# An effective mass for a mixed crystal

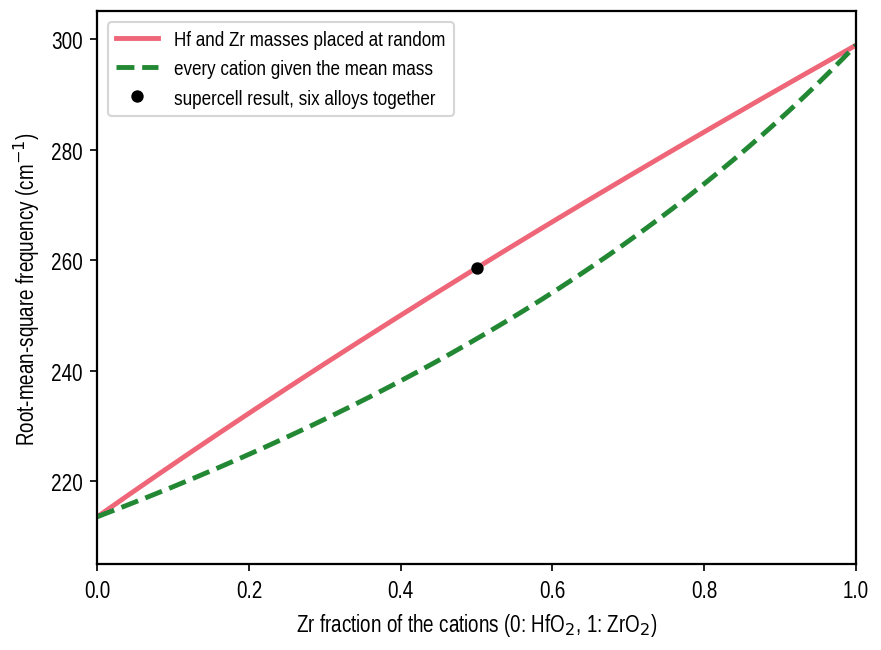

The curves describe one zone-boundary vibration of cations in a spring model of cubic (Hf,Zr)O$_2$, a phase that is not stable at room temperature. Hf and Zr have identical springs and differ only in mass: 178.5 u and 91.2 u.

**Exercise.** Suppose all cations had one common mass $m^*$. Use the figure to find the $m^*$ that reproduces the root-mean-square frequency of the random alloy with equal numbers of Hf and Zr. Is $m^*$ closest to the arithmetic, geometric or harmonic mean of the two masses?

**Solution.** Go horizontally from the black point to the dashed curve, then down to the axis: the Zr fraction there is about 0.65. On the dashed curve every cation has the mean mass for its composition, so

$$m^*\approx178.5-0.65\,(178.5-91.2)\approx122\ \text{u}.$$

For equal numbers, the arithmetic mean is 135 u, the geometric 128 u and the harmonic 121 u. The harmonic mean is closest.

Many expect the average mass to govern every vibration of a random mixture. It does for long sound waves, where neighbours move together. Here, with fixed springs, averaging the squared frequency (stiffness over mass) averages mainly $1/m$, which favours the light cations. Coupling between neighbours brings in $1/\sqrt{m_1m_2}$ for each pair, so the harmonic mean is close but not exact.